\section*{Stability of Picard and Newton iterations for the Poisson--Boltzmann equation}

In a semiconductor the potential sets the carrier densities, and the carrier densities set the potential. We find when the plain iteration between the two is unstable, prove that a damped Newton iteration converges from any starting potential with the prescribed boundary values and a square-integrable derivative, and apply both results to an inversion layer.

\subsection*{Premises}

We use SI units and a slab $0\le x\le L$ of constant permittivity $\varepsilon$ at temperature $T$, with $\beta=1/(k_BT)$. A prime means $d/dx$, and integrals over $x$ cover the slab. The slab holds a bounded fixed charge density $\rho_f(x)$ and finitely many mobile species of charge $q_i\ne0$. These are in equilibrium with a reservoir and obey Boltzmann statistics, with density $c_i>0$ where the potential $\phi$ is zero. Poisson's equation reads
\begin{equation}\label{pb}
-\varepsilon\phi''=\rho(\phi)=\rho_f+\sum_i q_ic_i\,e^{-\beta q_i\phi},
\end{equation}
with prescribed (Dirichlet) values $\phi(0)=\phi_s$ and $\phi(L)=0$. The response of the charge to the potential defines the local screening wavenumber $\kappa$:
\begin{equation}\label{kap}
\kappa^2(\phi)=-\frac1\varepsilon\frac{\partial\rho}{\partial\phi}
=\frac\beta\varepsilon\sum_i q_i^2c_i\,e^{-\beta q_i\phi}>0 .
\end{equation}

A potential is called admissible if it has these boundary values and a square-integrable derivative. A variation $v$ is the difference of two admissible potentials, so it vanishes on both faces. Integrating $v'$ from each face to a point $x$ gives $2|v(x)|\le\int|v'|\,dx$, and the Cauchy--Schwarz inequality turns this into
\begin{equation}\label{sup}
\max_x v^2\le\frac L4\int v'^2\,dx .
\end{equation}

\subsection*{The solution as a minimum}

Define the functional
\begin{equation}\label{fun}
F[\phi]=\int\Big(\frac\varepsilon2\phi'^2-\rho_f\phi+k_BT\sum_i c_i\,e^{-\beta q_i\phi}\Big)dx .
\end{equation}
Its first derivative along a variation $v$ is
\begin{equation}\label{grad}
G_\phi(v)=\int\big(\varepsilon\phi'v'-\rho(\phi)\,v\big)\,dx .
\end{equation}
Integration by parts shows that $G_\phi(v)=0$ for every $v$ is equation \eqref{pb}. Differentiating once more, along a variation $w$, gives
\begin{equation}\label{hess}
\langle v,w\rangle_\phi=\varepsilon\int\big(v'w'+\kappa^2(\phi)\,vw\big)\,dx .
\end{equation}
By \eqref{kap}, $\|v\|_\phi^2=\langle v,v\rangle_\phi$ is positive for every nonzero $v$. Hence \eqref{hess} is an inner product and $F$ is strictly convex.

To bound $F$ from below, write $\phi$ as the straight line between the boundary values plus a variation $v$. The cross term in $\int\phi'^2dx$ vanishes because $\int v'dx=0$. Dropping the positive exponentials and applying \eqref{sup} to the term $\rho_fv$ leaves
\begin{equation}
F\ge\frac\varepsilon2\int v'^2dx-C_1\Big(\int v'^2dx\Big)^{1/2}-C_2 ,
\end{equation}
with constants $C_1$ and $C_2$ independent of $v$. So $F$ is bounded below, and any upper limit on $F$ limits $\int v'^2dx$ and, through \eqref{sup}, $\max|\phi|$. By the direct method of the calculus of variations, a continuous, strictly convex functional with this growth has a unique minimiser. This minimiser $\phi_*$ is the solution of \eqref{pb}.

\subsection*{The Picard iteration}

The Picard iteration lags the mobile charge. It evaluates $\rho$ at the old potential and solves a linear Poisson equation for the new one:
\begin{equation}\label{pic}
-\varepsilon\phi_{n+1}''=\rho(\phi_n).
\end{equation}
Let $\eta_n=\phi_n-\phi_*$ be the error. Subtracting \eqref{pb} and expanding to first order in $\eta_n$ gives
\begin{equation}\label{lin}
-\eta_{n+1}''=-\kappa^2(\phi_*)\,\eta_n .
\end{equation}

Take first a uniform $\kappa$, as in a uniformly doped slab at flat band. The error is a sum of modes $\sin k_mx$ with $k_m=m\pi/L$ and $m=1,2,\dots$ On each mode $-d^2/dx^2$ acts as $k_m^2$, so the amplitude $a_m$ obeys
\begin{equation}\label{amp}
a_m^{(n+1)}=-\frac{\kappa^2}{k_m^2}\,a_m^{(n)} .
\end{equation}
The minus sign means that the lagged charge pushes the potential to the other side of the solution. The longest mode has the factor of largest modulus, $(\kappa L/\pi)^2$. The error therefore decays for $\kappa L<\pi$, and it grows with alternating sign for
\begin{equation}\label{crit}
\kappa L>\pi .
\end{equation}

For nonuniform $\kappa$ the modes solve $-\mu v''=\kappa^2(\phi_*)\,v$. This Sturm--Liouville problem has a positive weight, so its eigenfunctions are complete and its eigenvalues $\mu_1>\mu_2>\dots$ are positive and tend to zero. By \eqref{lin}, each step multiplies mode $m$ by $-\mu_m$. The iteration is unstable when $\mu_1>1$, where Rayleigh's principle gives
\begin{equation}\label{ray}
\mu_1=\max_v\frac{\int\kappa^2(\phi_*)\,v^2dx}{\int v'^2dx}.
\end{equation}

Linear mixing takes a fraction $\alpha>0$ of the output of \eqref{pic} and a fraction $1-\alpha$ of the old potential. The factor of mode $m$ becomes $1-\alpha(1+\mu_m)$, and all modes decay if
\begin{equation}\label{mix}
\alpha<\frac2{1+\mu_1}.
\end{equation}
The factors lie between $1-\alpha(1+\mu_1)$ and $1-\alpha$. Their largest modulus is least when these two ends are equal and opposite, which gives the mixing fraction and the error reduction factor
\begin{equation}\label{opt}
\alpha_*=\frac2{2+\mu_1},\qquad r=\frac{\mu_1}{2+\mu_1}.
\end{equation}
Reducing the slowest mode tenfold then takes $\ln10/\ln(1+2/\mu_1)$ steps. Since $\ln(1+y)<y$ for $y>0$, this exceeds $(\mu_1/2)\ln10$. Mixing thus restores linear stability at a cost that grows as $(\kappa L)^2$ for uniform $\kappa$.

\subsection*{The Newton correction}

Newton's method includes the response of the charge in the linear solve. Insert $\phi_n+\delta_n$ in \eqref{pb} and expand $\rho$ to first order in the variation $\delta_n$:
\begin{equation}\label{newt}
\Big(-\varepsilon\frac{d^2}{dx^2}+\varepsilon\kappa^2(\phi_n)\Big)\delta_n=\varepsilon\phi_n''+\rho(\phi_n).
\end{equation}
Multiplying by a variation $v$ and integrating by parts gives
\begin{equation}\label{weak}
\langle\delta_n,v\rangle_n=-G_n(v),
\end{equation}
where the index $n$ stands for $\phi_n$. The Newton operator is therefore the positive definite form \eqref{hess}, and the Riesz representation theorem gives a unique $\delta_n$ at every admissible $\phi_n$. With $q=\max_i|q_i|$, we measure the correction in two ways:
\begin{equation}
\Lambda_n=\|\delta_n\|_n^2,\qquad d_n=\beta q\max_x|\delta_n| .
\end{equation}
The pure number $d_n$ is the largest correction in units of the thermal voltage $k_BT/q$. If $d_n=0$, then $\phi_n$ is the solution, so let $d_n>0$. Inequality \eqref{sup} links the two measures:
\begin{equation}\label{link}
\Lambda_n\ge\Gamma d_n^2,\qquad \Gamma=\frac{4\varepsilon}{\beta^2q^2L}.
\end{equation}

\subsection*{Choosing the damping}

Set $\phi_{n+1}=\phi_n+t\delta_n$ with $t>0$, and let $f(t)=F[\phi_n+t\delta_n]$. Equation \eqref{weak} with $v=\delta_n$ gives the initial slope $df/dt=-\Lambda_n$, so the correction points downhill. Along the step each exponential in \eqref{kap} changes by a factor between $e^{-td_n}$ and $e^{td_n}$. Hence
\begin{equation}\label{band}
e^{-td_n}\kappa^2(\phi_n)\le\kappa^2(\phi_n+t\delta_n)\le e^{td_n}\kappa^2(\phi_n).
\end{equation}
The gradient term of \eqref{hess} does not depend on $\phi$, so the same bounds hold for $\|v\|^2$. In particular $d^2f/dt^2\le\Lambda_ne^{td_n}$. Two integrations from $t=0$ give
\begin{equation}\label{maj}
f(t)-f(0)\le\Lambda_n\Big(-t+\frac{e^{td_n}-1-td_n}{d_n^2}\Big).
\end{equation}
The right side is least where $e^{td_n}=1+d_n$, which fixes the damping factor:
\begin{equation}\label{damp}
t_n=\frac{\ln(1+d_n)}{d_n}.
\end{equation}
The largest change of the potential in one step is thus $\ln(1+d_n)$ thermal voltages, and $t_n\to1$ as $d_n\to0$. Inserting \eqref{damp} in \eqref{maj} gives the guaranteed decrease
\begin{equation}\label{drop}
F[\phi_n]-F[\phi_{n+1}]\ge\Lambda_n\frac{(1+d_n)\ln(1+d_n)-d_n}{d_n^2}\ge\frac{\Lambda_n}{2+d_n}.
\end{equation}
The last step uses $\ln(1+d)\ge2d/(2+d)$. This holds because the difference of the two sides vanishes at $d=0$ and has the nonnegative derivative $d^2/[(1+d)(2+d)^2]$.

\subsection*{Global and quadratic convergence}

The values $F[\phi_n]$ decrease and are bounded below, so their decrements tend to zero. By \eqref{link} and \eqref{drop}, each decrement is at least $\Gamma d_n^2/(2+d_n)$, an increasing function of $d_n$. Hence $d_n\to0$, and then \eqref{drop} gives $\Lambda_n\to0$.

It remains to bound the error $\eta_n$. Because $F[\phi_n]\le F[\phi_0]$, the iterates are uniformly bounded, and $\kappa(\phi_n)\le\bar\kappa$ for some constant $\bar\kappa$. Subtract \eqref{grad} at $\phi_*$, where it vanishes, from \eqref{grad} at $\phi_n$. Since $\rho$ decreases with $\phi$, the charge term is nonnegative for $v=\eta_n$. With \eqref{weak} and the Cauchy--Schwarz inequality,
\begin{equation}
\varepsilon\int\eta_n'^2dx\le G_n(\eta_n)\le\Lambda_n^{1/2}\|\eta_n\|_n .
\end{equation}
Inequality \eqref{sup} gives $\|\eta_n\|_n^2\le(1+\bar\kappa^2L^2/4)\,\varepsilon\int\eta_n'^2dx$, so that
\begin{equation}\label{err}
\varepsilon\int\eta_n'^2dx\le\Big(1+\frac{\bar\kappa^2L^2}4\Big)\Lambda_n\to0 .
\end{equation}
By \eqref{sup} again, $\phi_n\to\phi_*$ uniformly. Under the stated premises, Newton's method with the damping \eqref{damp} converges from every admissible start and for every $L$.

For the rate, integrate the second derivative \eqref{hess} along the step and use \eqref{weak}:
\begin{equation}
G_{n+1}(v)=-(1-t_n)\langle\delta_n,v\rangle_n
+\varepsilon\int_0^{t_n}\!ds\int\big[\kappa^2(\phi_n+s\delta_n)-\kappa^2(\phi_n)\big]\delta_nv\,dx .
\end{equation}
By \eqref{band} the bracket has modulus at most $(e^{sd_n}-1)\kappa^2(\phi_n)$, and $\int_0^{t_n}(e^{sd_n}-1)\,ds=1-t_n$. Therefore $|G_{n+1}(v)|\le2(1-t_n)\Lambda_n^{1/2}\|v\|_n$. Choose $v=\delta_{n+1}$, for which the left side is $\Lambda_{n+1}$ and \eqref{band} gives $\|v\|_n^2\le(1+d_n)\Lambda_{n+1}$. Squaring and dividing by $\Lambda_{n+1}$ yields
\begin{equation}\label{quad}
\Lambda_{n+1}\le4(1-t_n)^2(1+d_n)\Lambda_n\le\frac{1+d_n}\Gamma\,\Lambda_n^2 .
\end{equation}
The last step uses \eqref{link} and $1-t_n\le d_n/2$, which follows from $\ln(1+d)\ge d-d^2/2$. The convergence is thus quadratic in $\Lambda_n$.

\subsection*{On a mesh}

Take nodes $x_j$ with spacings $h_j=x_j-x_{j-1}$, and let $\phi$ be piecewise linear. Evaluate the integrals that contain no derivative by the trapezoidal rule, with interior weights $w_j=(h_j+h_{j+1})/2$. On the interior nodes define the symmetric tridiagonal matrix $A$ and the diagonal matrix $D$ by
\begin{equation}
A_{jj}=\frac1{h_j}+\frac1{h_{j+1}},\qquad A_{j,j+1}=-\frac1{h_{j+1}},\qquad D_{jj}=w_j\kappa^2(\phi_j),
\end{equation}
where $j$ now labels nodes. Equation \eqref{weak} becomes
\begin{equation}\label{mesh}
\big[(A+D)\delta\big]_j=\frac{\phi_{j+1}-\phi_j}{h_{j+1}}-\frac{\phi_j-\phi_{j-1}}{h_j}+\frac{w_j\rho(\phi_j)}\varepsilon ,
\end{equation}
and the Picard modes solve $Dv=\mu Av$. The trapezoidal weights are positive and sum to $L$, and \eqref{sup} holds for piecewise linear functions. Each inequality of the convergence proof therefore holds on any such mesh.

\subsection*{Illustration: inversion layer of a silicon MOS capacitor}

Consider p-type silicon at $T=300$ K with relative permittivity $11.7$ (compiled value, Ioffe Institute). The carriers have charges $\pm q$, with $q$ the elementary charge. The acceptor doping sets the bulk hole density to $p_0=10^{17}$ cm$^{-3}$. We assume an intrinsic density $n_i=10^{10}$ cm$^{-3}$, so the results are those of this Boltzmann model. The bulk electron density is $n_0=n_i^2/p_0$, and bulk neutrality requires $\rho_f=-q(p_0-n_0)$. The oxide interface is at $x=0$, where the gate is represented by the prescribed $\phi_s$, and $L=200$ nm.

At flat band, $\phi_s=0$, the screening length is $1/\kappa=12.9$ nm. By \eqref{crit}, the Picard iteration is unstable in any slab wider than $40.6$ nm. In our slab it multiplies the longest mode by $-24.2$ at each step.

Now set $\phi_s=0.95$ V. The surface electron density is $n_0e^{\beta q\phi_s}=9.11 \times 10^{18}$ cm$^{-3}$, which exceeds $p_0$, so the surface is inverted. We use the graded mesh $x_j=L(j/10)^3$ with $j=0,\dots,10$, and the remaining numbers belong to this mesh. The start is the straight line between the boundary values. We quote $F$ in units of $p_0k_BT\lambda_D$, where $\lambda_D=(\varepsilon k_BT/q^2p_0)^{1/2}$.

The first correction from \eqref{mesh} has $d_0=24.5$. Taken in full, it would drive the node at $146$ nm to $-0.275$ V and raise $F$ by $1.61 \times 10^{5}$. The damped step instead lowers $F$ by $32.4$, more than the $25.4$ guaranteed by the first bound in \eqref{drop}. The iteration proceeds as follows.

\begin{center}
\begin{tabular}{rcc}
$n$ & $d_n$ & $t_n$\\ \hline
0 & $24.5$ & $0.1324$\\
2 & $19.1$ & $0.1571$\\
4 & $8.88$ & $0.2579$\\
6 & $4.20$ & $0.3924$\\
8 & $1.63$ & $0.5934$\\
10 & $0.211$ & $0.9072$\\
11 & $0.0212$ & $0.9896$\\
12 & $2.38 \times 10^{-4}$ & $0.9999$
\end{tabular}
\end{center}

In the last two rows $\Lambda_{12}/\Lambda_{11}=1.37 \times 10^{-4}$, below the bound $4.45 \times 10^{-4}$ from the first inequality in \eqref{quad}.

At the potential reached after these thirteen steps, $Dv=\mu Av$ has the largest eigenvalue $\mu_1=13.7$, so the solution is unstable under the plain Picard iteration. Mixing requires $\alpha<0.136$ by \eqref{mix}. The choice $\alpha_*=0.127$ from \eqref{opt} gives $r=0.873$, or $16.9$ steps per decade of error.

The largest correction $d_n$ of the damped Newton iteration is plotted against the step $n$ for $\phi_s=0.95$ V and $L=200$ nm, together with a line $d_0r^n$ whose slope shows the rate of optimal mixing near the solution. The Newton correction falls slowly while it spans many thermal voltages and the damping is strong, and ever faster once it is below one. The last step shown divides it by 89, whereas a step of mixing divides the slowest mode by only 1.15.

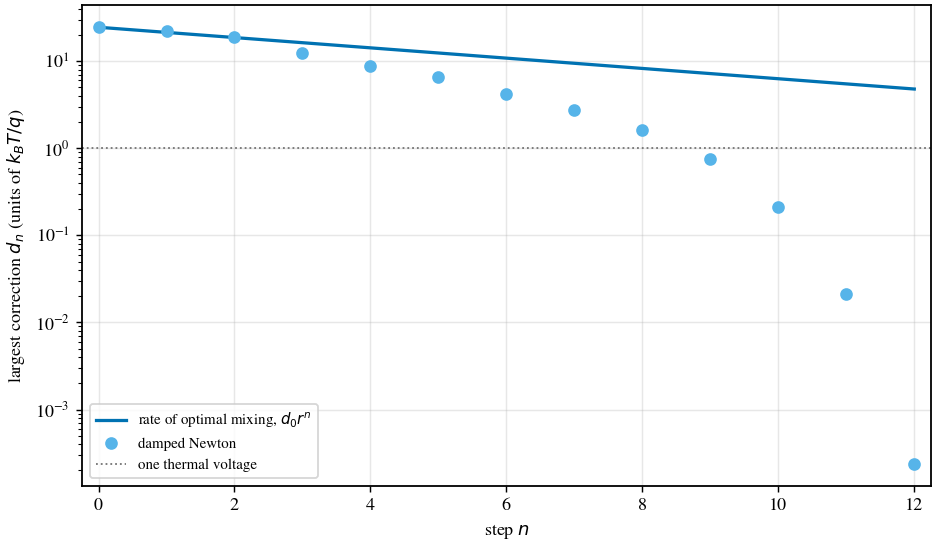

Keeping just the electron term in $D$ gives a largest eigenvalue of $0.558$, below one. Keeping just the hole term gives $13.7$, within one percent of $\mu_1$. The quotient \eqref{ray} weights $\kappa^2$ by $v^2$, which vanishes at the interface where the electrons gather. With the surface potential prescribed, the Picard instability of this capacitor is therefore set by the holes of the substrate.